# Thickness and doping of a diamond deep-depletion MOSFET from its pinch-off

I want the net acceptor density $N_A$, the layer thickness $t$ and the flat-band voltage $V_{FB}$ of a p-type, oxygen-terminated diamond channel on an insulating substrate. The gate oxide is 40 nm of alumina.

## Data

The readings below are made for this exercise and rounded as data are. Capacitances are per gate area, and voltages are relative to the grounded source. The drain bias is small enough to treat the whole channel as grounded.

| Reading | Value | Standard uncertainty |
|---|---|---|
| $C_{ox}$, in accumulation | 177 nF/cm² | 2 nF/cm² |
| $C_1$ at $V_1=$ 3 V | 49.8 nF/cm² | 0.2 nF/cm² |
| $C_2$ at $V_2=$ 9 V | 23.0 nF/cm² | 0.2 nF/cm² |
| $V_T$, where the channel conductance vanishes | 9.7 V | 0.1 V |

I treat the four errors as independent and $V_1$, $V_2$ as error-free. For the diamond permittivity $\varepsilon=\varepsilon_r\varepsilon_0$ I use an assumed $\varepsilon_r=$ 5.7.

## Model

My premises are uniform doping, an abrupt depletion edge, fully ionised net acceptors in the depleted region, negligible interface-trap charge, no inversion charge and no field in the substrate. Holes follow the capacitance test signal, and the accumulation reading equals $C_{ox}$.

Let $x$ run from the oxide into the diamond, with depletion to depth $w$. The charge density is $-qN_A$, and the field vanishes at $w$, so Gauss's law gives

$$E(x)=\frac{qN_A(w-x)}{\varepsilon},\qquad \int_0^w E\,dx=\frac{qN_Aw^2}{2\varepsilon}.$$

Relative to flat band, the gate carries the balancing charge $qN_Aw$ per area. Adding the oxide drop,

$$V_G-V_{FB}=\frac{qN_Aw}{C_{ox}}+\frac{qN_Aw^2}{2\varepsilon}.$$

The conducting thickness is $t-w$. It vanishes at $w=t$, hence

$$V_T=V_{FB}+\frac{qN_At}{C_{ox}}+\frac{qN_At^2}{2\varepsilon}.$$

Before pinch-off, $C=qN_A\,dw/dV_G$ gives $1/C=1/C_{ox}+w/\varepsilon$. I square this and eliminate $w$ with the voltage equation:

$$\frac1{C^2}=\frac1{C_{ox}^2}+s\,(V_G-V_{FB}),\qquad s=\frac{2}{q\varepsilon N_A}.$$

## Inversion

With $y_i=1/C_i^2$ and $\Delta V=V_2-V_1$,

$$s=\frac{y_2-y_1}{\Delta V},\qquad N_A=\frac{2}{q\varepsilon s},\qquad V_{FB}=V_1-\frac{y_1-1/C_{ox}^2}{s}.$$

For $t$, I extend the line to $V_T$, where $w=t$:

$$Y=(1-\lambda)y_1+\lambda y_2,\quad \lambda=\frac{V_T-V_1}{\Delta V},\qquad t=\varepsilon\left(\sqrt Y-\frac1{C_{ox}}\right).$$

The flat-band voltage has dropped out of $t$. The data give

- $N_A=$ 9.98 × 10¹⁶ cm⁻³
- $V_{FB}=$ 1.50 V
- $t=$ 200.8 nm

The inferred $V_{FB}$ lies below $V_1$, and $V_2$ lies below $V_T$, so both capacitance points belong to the depletion branch. At pinch-off the oxide drops 1.81 V and the diamond 6.38 V. With $V_{FB}$ they add up to the measured $V_T$.

Above flat band, $1/C^2$ rises along the straight line through the two capacitance readings, and extending it to $V_T$ gives the pinch-off point from which I get $t$. The plot shows $1/C^2$ against gate voltage for the inferred $N_A$ and $V_{FB}$, with $C_{ox}$ fixed at 177 nF/cm²; below $V_{FB}$ the curve stays at the accumulation value $1/C_{ox}^2$.

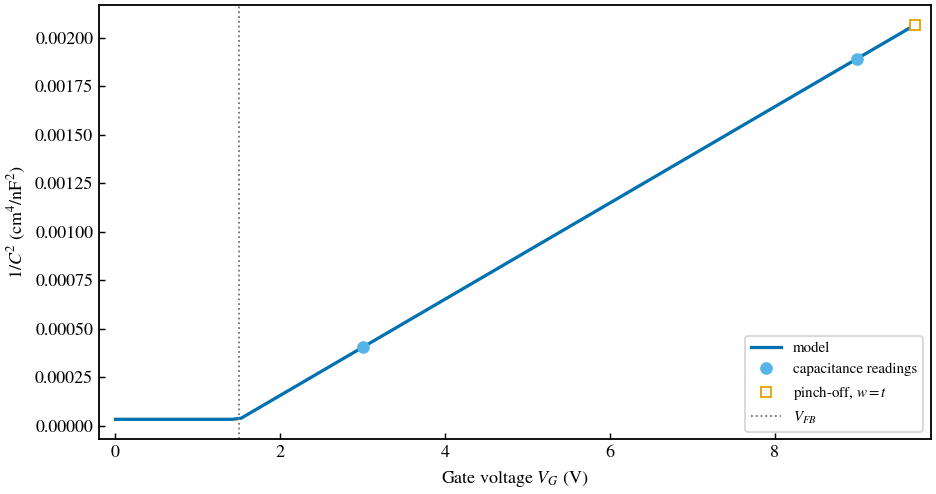

The accumulation reading also yields the oxide's relative permittivity, $C_{ox}d_{ox}/\varepsilon_0=$ 8.00 ± 0.090, with the oxide thickness $d_{ox}$ taken as error-free.

## How the errors carry through

I propagate to first order. Since $dy=-2\,dC/C^3$, the uncertainties of $y_1$ and $y_2$ are $u_i=2u_C/C_i^3$, and that of $1/C_{ox}^2$ is $u_0=2u_{ox}/C_{ox}^3$. Differentiating the inversion formulas gives

$$\frac{u(N_A)}{N_A}=\frac{\sqrt{u_1^2+u_2^2}}{s\,\Delta V},$$

$$u(V_{FB})^2=\frac{(V_2-V_{FB})^2u_1^2+(V_1-V_{FB})^2u_2^2}{s^2\Delta V^2}+\frac{u_0^2}{s^2},$$

$$u(t)^2=\varepsilon^2\left[\frac{(1-\lambda)^2u_1^2+\lambda^2u_2^2+s^2u(V_T)^2}{4Y}+\frac{u_{ox}^2}{C_{ox}^4}\right].$$

The contributions to $u(t)$ are:

| Source | Contribution (nm) |
|---|---|
| $C_1$ | 0.021 |
| $C_2$ | 2.0 |
| $V_T$ | 1.4 |
| $C_{ox}$ | 0.32 |

The largest comes from $C_2$, so a better reading there is my first step towards a sharper thickness.

The errors of $N_A$ and $t$ are not independent. An overestimated $C_2$ lowers $s$, which raises $N_A$, and lowers $Y$, which reduces $t$. In the product $N_At$ these shifts partly cancel. Adding the relative shifts with their signs for each reading, then combining the readings in quadrature, gives a relative uncertainty of 1.4 %. Treating $N_A$ and $t$ as independent would give 2.5 %.

The assumed permittivity enters separately: $t\propto\varepsilon$ and $N_A\propto1/\varepsilon$, while $V_{FB}$ and $N_At$ do not depend on it.

## Result

For the assumed permittivity, with standard uncertainties from the readings:

| Parameter | Value | Uncertainty |
|---|---|---|
| $N_A$ (cm⁻³) | 9.98 × 10¹⁶ | 2.2 × 10¹⁵ |
| $t$ (nm) | 200.8 | 2.5 |
| $V_{FB}$ (V) | 1.50 | 0.04 |
| $N_At$ (cm⁻²) | 2.00 × 10¹² | 2.8 × 10¹⁰ |